# CUSUM endpoint delay versus false-stop interval

I want the smallest delay with which an etch tool can react to a step in an emission signal, given that it must run for at least $G$ samples on average before stopping on noise alone. For a known step $D$ in independent Gaussian samples of variance $s^2$, I will show that the smallest worst-case mean delay is asymptotic to $2s^2\ln G/D^2$ samples, and that the cumulative-sum (CUSUM) rule attains this. I derive an upper bound on the delay of CUSUM and a lower bound on the delay of every rule, and then show that the two have the same leading term.

## Premises and conventions

**Signal.** The samples $X_1,X_2,\dots$ are independent and Gaussian, with common variance $s^2>0$. Their mean is $\mu$ for $n<\nu$ and $\mu+D$ for $n\ge\nu$, so $\nu$ is the index of the first shifted sample. I know $\mu$, $s$ and the step $D\ne0$, which may have either sign. The index $\nu\ge1$ is fixed but unknown. I write $P_\nu$ and $E_\nu$ for probability and expectation with the step at $\nu$, and $P_\infty$ and $E_\infty$ for a record with no step.

**Rules.** Let $\mathcal F_n$ denote the information in the first $n$ samples, with $\mathcal F_0$ trivial. A rule is a stopping time $T\ge1$: whether $T=n$ is decided by $\mathcal F_n$. The event $\{T\ge n\}$, that the rule has not stopped before sample $n$, is therefore decided by $\mathcal F_{n-1}$.

**False stops.** The mean false-stop interval of a rule is $E_\infty T$. I call the rule admissible if $E_\infty T\ge G$, where $G>1$ is prescribed.

**Delay.** I count the shifted samples that are read up to and including the stop, so a stop at $T=\nu$ has delay 1. I take the worst case over both the position of the step and the record that precedes it:

$$J(T)=\sup_{\nu\ge1}\ \operatorname{ess\,sup}\ E_\nu\big[(T-\nu+1)^+\,\big|\,\mathcal F_{\nu-1}\big]. \tag{1}$$

Here $x^+=\max(x,0)$, and the essential supremum runs over the histories $X_1,\dots,X_{\nu-1}$, disregarding sets of probability zero. The quantity I am after is $J^*(G)$, the infimum of $J(T)$ over admissible rules.

**Notation.** Logarithms are natural, $\varphi$ and $\Phi$ are the standard normal density and distribution function, $\mathbf 1\{\cdot\}$ is an indicator, and $T\wedge N=\min(T,N)$.

## Step 1. The evidence in one sample

The logarithm of the ratio of the shifted density to the unshifted density, evaluated at $X_n$, is

$$Z_n=\frac{(X_n-\mu)^2-(X_n-\mu-D)^2}{2s^2}=\frac{D}{s^2}\Big(X_n-\mu-\frac D2\Big). \tag{2}$$

I introduce

$$d=\frac{|D|}{s},\qquad I=\frac{d^2}{2}=\frac{D^2}{2s^2}.$$

Since $Z_n$ is linear in $X_n$, it is Gaussian, with variance $(D/s^2)^2s^2=d^2$. Inserting the two means of $X_n$ gives it the mean $-I$ before the step and $+I$ from the step on. Its densities before and after are thus $g_-$ and $g_+$, where

$$g_\pm(z)=\frac1d\,\varphi\Big(\frac{z\mp I}{d}\Big).$$

Their ratio is $g_+/g_-=\exp(2Iz/d^2)=e^z$. Integrating $e^zg_-=g_+$ over all $z$ gives

$$E_\infty e^{Z_n}=1. \tag{3}$$

I put $S_0=0$ and $S_n=Z_1+\dots+Z_n$, and I need two identities for these sums.

The first is a change of measure. By independence, the joint density of $X_1,\dots,X_n$ under $P_\nu$, for $n\ge\nu$, is the joint density under $P_\infty$ multiplied by $e^{S_n-S_{\nu-1}}$. For an event $A$ decided by $\mathcal F_n$, it follows that

$$E_\nu\big[e^{-(S_n-S_{\nu-1})}\,\mathbf 1\{A\}\big]=P_\infty(A). \tag{4}$$

Events decided by $\mathcal F_{\nu-1}$ involve no shifted sample, so they have the same probability under both laws. In particular, $P_\nu(T\ge\nu)=P_\infty(T\ge\nu)$.

The second is Wald's identity. For a bounded rule $T$ I write

$$(S_T-S_{\nu-1})\,\mathbf 1\{T\ge\nu\}=\sum_{n\ge\nu}Z_n\,\mathbf 1\{T\ge n\},$$

where the sum has finitely many terms. Each indicator is decided by $\mathcal F_{n-1}$ and is independent of $Z_n$, so each term has mean $I\,P_\nu(T\ge n)$. The sum of these probabilities over $n\ge\nu$ is $E_\nu(T-\nu+1)^+$, and hence

$$E_\nu\big[(S_T-S_{\nu-1})\,\mathbf 1\{T\ge\nu\}\big]=I\,E_\nu(T-\nu+1)^+. \tag{5}$$

## Step 2. The CUSUM rule

After $n$ samples, the log-likelihood ratio for a step at $k+1$ against no step is $S_n-S_k$. As I do not know the position of the step, I maximise over it:

$$C_n=\max_{0\le k\le n}(S_n-S_k).$$

The term $k=n$ is zero, and the maximum of the remaining terms is $C_{n-1}+Z_n$. This gives a recursion, and with a threshold $h>0$ it defines the CUSUM rule $T_h$:

$$C_0=0,\qquad C_n=\max(0,\ C_{n-1}+Z_n),\qquad T_h=\min\{n\ge1:\ C_n\ge h\}. \tag{6}$$

Because $C_{n-1}\ge0$, a single sample with $Z_n\ge h$ stops the rule whatever its state. Such a sample has positive probability under both $g_-$ and $g_+$. The time $T_h$ is therefore bounded by a geometric waiting time and has a finite mean, with or without a step.

## Step 3. The false-stop interval of CUSUM

I replace the maximum of the likelihood ratios by their sum, whose mean I can calculate:

$$R_0=0,\qquad R_n=\sum_{k=0}^{n-1}e^{S_n-S_k}=(1+R_{n-1})\,e^{Z_n}.$$

Independence and (3) give $E_\infty[R_n\,|\,\mathcal F_{n-1}]=1+R_{n-1}$, so $R_n-n$ is a martingale of mean zero under $P_\infty$. The optional stopping theorem applies to the bounded time $T_h\wedge N$, for any positive integer $N$, and gives

$$E_\infty(T_h\wedge N)=E_\infty R_{T_h\wedge N}.$$

At the stop, $C_n\ge h>0$, so the maximum that defines $C_n$ is reached at some $k<n$. The corresponding term of $R_n$ is at least $e^h$, and the other terms are positive. On the records that have not stopped by $N$, I use $R_N\ge0$. Thus

$$E_\infty(T_h\wedge N)\ge e^h\,P_\infty(T_h\le N).$$

As $N\to\infty$, the probability tends to 1 by Step 2, and the left side tends to $E_\infty T_h$ by monotone convergence. I obtain

$$E_\infty T_h\ge e^h. \tag{7}$$

The threshold $h=\ln G$ therefore makes CUSUM admissible.

## Step 4. The delay of CUSUM

**The worst history.** If the rule has stopped before $\nu$, the conditional expectation in (1) is zero. Otherwise the history affects the future through the single number $C_{\nu-1}$, which lies in $[0,h)$. The recursion (6) is nondecreasing in $C_{n-1}$. For the same subsequent samples, a statistic that starts from a positive value thus reaches $h$ no later than one that starts from zero.

The samples from $\nu$ on are independent of the history and have the same law as the whole record under $P_1$. The conditional delay is consequently at most $E_1T_h$. The case $\nu=1$, where $C_0=0$, reaches this value, so

$$J(T_h)=E_1T_h. \tag{8}$$

**Comparison with a free walk.** Let $\tau$ be the first $n$ with $S_n\ge h$. The term $k=0$ in the definition of $C_n$ shows that $C_n\ge S_n$, so $T_h\le\tau$. To get $E_1\tau$ from (5), I have to bound the overshoot $S_\tau-h$.

**The overshoot.** Suppose that the walk has not crossed before sample $n$, and let $a=h-S_{n-1}>0$ be the remaining gap. It crosses at $n$ if $Z_n\ge a$. Given the past and this crossing, the overshoot $u=Z_n-a$ has a density on $u\ge0$ proportional to $g_+(a+u)$, and hence to

$$\exp\Big[-\frac{u^2}{2d^2}-\frac{(a-I)\,u}{d^2}\Big].$$

Its mean $m(a)$ is the integral of $u$ times this expression, divided by the integral of the expression itself. Differentiation with respect to $a$ brings a factor $-u/d^2$ into both integrals, and the quotient rule gives

$$m'(a)=-\frac{\operatorname{Var}(u)}{d^2}<0.$$

The mean overshoot is therefore at most $b=m(0)$, whatever the gap. I evaluate $b$ with the substitution $z=I+d\,t$, which turns $z\ge0$ into $t\ge-d/2$. Since the integral of $t\varphi(t)$ over this range is $\varphi(d/2)$,

$$b=\frac{\int_0^\infty z\,g_+(z)\,dz}{\int_0^\infty g_+(z)\,dz}=I+d\,\frac{\varphi(d/2)}{\Phi(d/2)}. \tag{9}$$

This constant does not depend on $h$.

**The bound.** If $\tau>N$, then $S_N<h$. If $\tau\le N$, then $S_\tau$ is $h$ plus an overshoot of conditional mean at most $b$. Applying (5) with $\nu=1$ to the bounded rule $\tau\wedge N$, I find

$$I\,E_1(\tau\wedge N)=E_1S_{\tau\wedge N}\le h+b\,P_1(\tau\le N)\le h+b.$$

I let $N\to\infty$ and use $T_h\le\tau$ together with (8):

$$J(T_h)\le\frac{h+b}{I}. \tag{10}$$

## Step 5. A lower bound for every rule

I first take an arbitrary bounded rule $T$, and abbreviate $M=E_\infty T$ and $J=J(T)$. Both are finite and at least 1.

**An average over step positions.** For a quantity $Y_\nu$ that depends on the step position and on the record, I define

$$\langle Y\rangle=\frac1M\sum_{\nu\ge1}E_\nu\big[Y_\nu\,\mathbf 1\{T\ge\nu\}\big].$$

The sum is finite because $T$ is bounded. By Step 1,

$$\langle1\rangle=\frac1M\sum_{\nu\ge1}P_\infty(T\ge\nu)=1,$$

so $\langle\cdot\rangle$ is an expectation under a probability law, and Jensen's inequality holds for it. I apply this average to the delay and to the evidence gathered during the delay,

$$K_\nu=T-\nu+1,\qquad L_\nu=S_T-S_{\nu-1}.$$

The event $\{T\ge\nu\}$ is decided by $\mathcal F_{\nu-1}$. Conditioning on $\mathcal F_{\nu-1}$ and using (1) therefore gives

$$E_\nu\big[K_\nu\,\mathbf 1\{T\ge\nu\}\big]\le J\,P_\infty(T\ge\nu).$$

Summing this inequality over $\nu$, and doing the same with (5), I get

$$\langle K\rangle\le J,\qquad\langle L\rangle=I\,\langle K\rangle. \tag{11}$$

**The link to the false-stop interval.** For $\theta>0$ I introduce the geometric weights

$$w_k=(e^\theta-1)\,e^{-\theta k},\qquad k=1,2,\dots$$

Their first $n$ terms add up to $1-e^{-\theta n}$, which is less than 1. I split each expectation in $\langle w_Ke^{-L}\rangle$ according to the value $n$ of $T$, and apply (4) with $A=\{T=n\}$:

$$\langle w_Ke^{-L}\rangle=\frac1M\sum_{\nu\ge1}\ \sum_{n\ge\nu}w_{n-\nu+1}\,P_\infty(T=n).$$

At fixed $n$, the index $k=n-\nu+1$ runs from 1 to $n$. Exchanging the two sums therefore gives

$$\langle w_Ke^{-L}\rangle=\frac1M\sum_{n\ge1}P_\infty(T=n)\,\big(1-e^{-\theta n}\big)\le\frac1M. \tag{12}$$

**Jensen's inequality.** The logarithm is concave, so the mean of $\ln(w_Ke^{-L})$ is at most the logarithm of the mean in (12):

$$\ln(e^\theta-1)-\theta\,\langle K\rangle-\langle L\rangle\le-\ln M.$$

I insert (11) and use $e^\theta-1\ge\theta$, which leaves

$$\ln M\le(I+\theta)\,J-\ln\theta.$$

This holds for every $\theta>0$. The right side is convex in $\theta$, and its derivative $J-1/\theta$ vanishes at $\theta=1/J$. With this choice,

$$\ln E_\infty T\le I\,J(T)+\ln J(T)+1. \tag{13}$$

**Unbounded rules.** Now let $T$ be any rule with finite $J(T)$. The truncated rule $T\wedge N$ is bounded and stops no later than $T$, so $J(T\wedge N)\le J(T)$. The right side of (13) increases with $J$, and hence $\ln E_\infty(T\wedge N)$ is at most $I\,J(T)+\ln J(T)+1$ for every $N$. Monotone convergence then gives (13) for $T$ itself. Rules with infinite $J(T)$ cannot lower the infimum $J^*(G)$, so I need not consider them further.

## Step 6. The limit of large G

The function $IJ+\ln J+1$ increases continuously from $-\infty$ to $\infty$ on $J>0$, so it takes the value $\ln G$ at a single point $J_-$. By (13), every admissible rule has $J(T)\ge J_-$. Exponentiating the defining equation gives $IJ_-e^{IJ_-}=IG/e$, which is solved by the principal branch $W_0$ of the Lambert function.

On the other side, CUSUM with $h=\ln G$ is admissible by (7), and its delay obeys (10). Together these give, for every $G>1$,

$$J_-\le J^*(G)\le J(T_{\ln G})\le J_+,\qquad J_-=\frac1I\,W_0\Big(\frac{IG}{e}\Big),\qquad J_+=\frac{\ln G+b}{I}. \tag{14}$$

Since $J_-\le J_+$, the defining equation of $J_-$ implies

$$IJ_-=\ln G-1-\ln J_-\ge\ln G-1-\ln J_+.$$

Multiplying (14) by $I/\ln G$, I arrive at

$$1-\frac{1+\ln J_+}{\ln G}\le\frac{I\,J^*(G)}{\ln G}\le\frac{I\,J(T_{\ln G})}{\ln G}\le1+\frac{b}{\ln G}.$$

I now let $G\to\infty$ with $D$ and $s$ fixed. Then $b$ is constant and $\ln J_+$ grows as $\ln\ln G$, so both outer expressions tend to 1. With $1/I=2s^2/D^2$, the result is

$$\boxed{\,J^*(G)\sim J(T_{\ln G})\sim\frac{2s^2}{D^2}\,\ln G\qquad(G\to\infty)\,} \tag{15}$$

where $\sim$ means that the ratio tends to 1. The same inequalities show that $J^*(G)$ differs from the leading term by at most a quantity of order $\ln\ln G$. The result holds for independent Gaussian samples of constant known variance, a known initial mean, an abrupt and lasting step of known size and sign, and the delay defined by (1).

Lowering the threshold cannot make $T_h$ later on any record. Any choice of thresholds $h\le\ln G$ that keeps CUSUM admissible therefore attains (15) as well.

## Step 7. Run lengths at a finite threshold

To evaluate CUSUM at a given $h$, I divide its path into cycles. A cycle starts at a level $x$ in $[0,h]$ and adds increments $Z_n$ until the sum falls outside $(0,h)$. An exit at or below zero resets the statistic to zero, and an exit at or above $h$ stops the rule.

Let $\eta(x)$ be the mean number of samples in the cycle and $p(x)$ the probability that it ends in a stop. With $g$ standing for either $g_-$ or $g_+$, conditioning on the first increment gives

$$\eta(x)=1+\int_0^h g(y-x)\,\eta(y)\,dy,\qquad p(x)=\int_{h-x}^\infty g(z)\,dz+\int_0^h g(y-x)\,p(y)\,dy. \tag{16}$$

A Gaussian puts the most probability into an interval of given length when the interval is centred on its mean. The kernel thus integrates to at most $2\Phi(h/(2d))-1<1$, and by the contraction mapping theorem each equation has a unique bounded solution.

The rule starts from zero, and after a reset it starts afresh with independent samples. Its mean run length $\ell$, which is finite by Step 2, therefore satisfies $\ell=\eta(0)+[1-p(0)]\,\ell$, so that

$$\ell=\frac{\eta(0)}{p(0)}. \tag{17}$$

With $g=g_-$ this is $E_\infty T_h$. With $g=g_+$ it is $E_1T_h$, which equals $J(T_h)$ by (8).

## Numerical illustration: SiCl emission at a polysilicon-to-oxide interface

I take a model SiCl emission trace that obeys the premises, normalised so that its mean during the polysilicon etch is $\mu=$ 1. I assume that the mean changes abruptly by $D=$ −0.03 when the etch reaches the oxide. I also assume a noise standard deviation of $s=$ 0.02 and a sample spacing of $\Delta t=$ 0.1 s. All the results below belong to this model. I convert samples to time by multiplying by $\Delta t$, and I require a mean false-stop time of at least 10000 s, which is $G=$ 1.00 × 10⁵ samples.

The increment (2) has the slope $D/s^2=$ −75 and changes sign at $\mu+D/2=$ 0.985, so readings below this level raise the statistic. The remaining constants are $d=$ 1.50, $I=$ 1.125 and, from (9), $b=$ 1.71.

With $\ln G=$ 11.51, the leading term (15) is 10.2 samples, or 1.02 s. The bounds (14) place the optimal delay between $J_-=$ 7.55 and $J_+=$ 11.8 samples.

For the run lengths of CUSUM itself, I replace the integrals over $y$ in (16) by Simpson's rule on 30 equal intervals, solve the resulting linear systems at the grid points, and use (17). I do this for $h=\ln G$ and for a lower trial threshold of 10.

| Threshold $h$ | $E_\infty T_h$ (samples) | Mean false-stop time (s) | $J(T_h)$ (samples) | Worst-case mean delay (s) |
|---|---|---|---|---|
| 11.5 | 4.99 × 10⁵ | 4.99 × 10⁴ | 11.0 | 1.10 |
| 10 | 1.10 × 10⁵ | 1.10 × 10⁴ | 9.62 | 0.962 |

Repeating the first row with 20 intervals changes its run lengths by less than 1 percent. Both rows satisfy (7), (10) and (13). Between the rows, the delay grows by 0.889 samples per unit increase of $\ln E_\infty T_h$, which agrees within 1 percent with the coefficient $2s^2/D^2=$ 0.889 in (15).

The two bounds (14) rise almost in parallel with the leading term (15) when plotted against $G$ on a logarithmic axis, here at fixed $d=$ 1.50. The optimal delay $J^*(G)$ lies between them, in a gap that widens only as $\ln\ln G$. The two CUSUM rules of the table, placed at $G=E_\infty T_h$, fall inside this gap and slightly below the leading term.

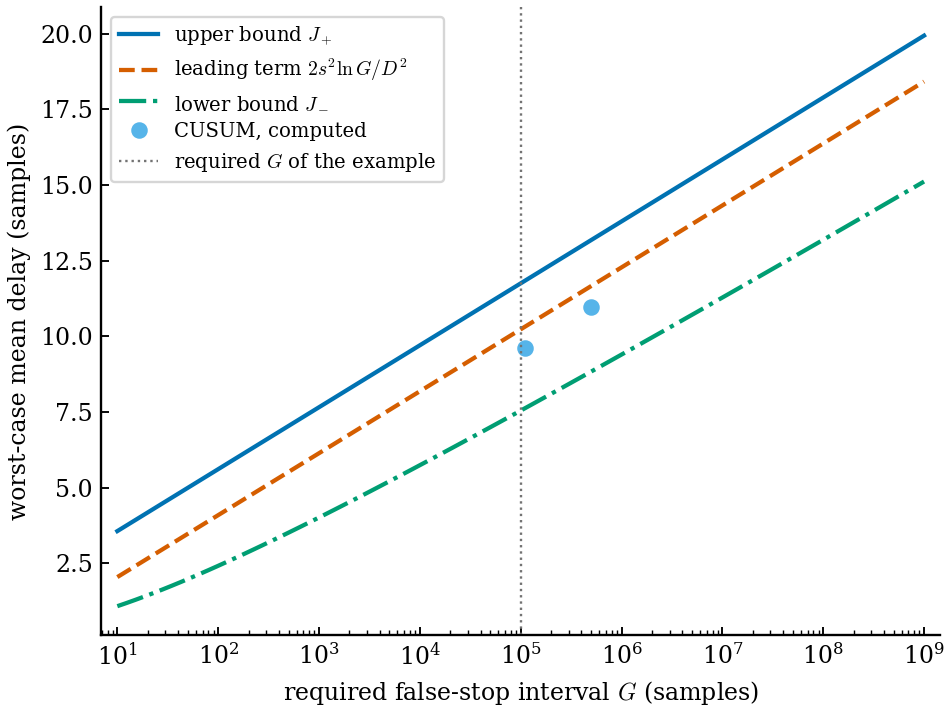

The threshold $\ln G$ exceeds the required false-stop interval by a factor of 4.99. The lower threshold is still admissible, and its delay is smaller than the leading term, so at this finite $G$ the leading term overestimates the optimum. For this model trace, no admissible rule has a worst-case mean delay below 0.755 s, and CUSUM with $h=$ 10 meets the false-stop requirement with a worst-case mean delay of 0.962 s.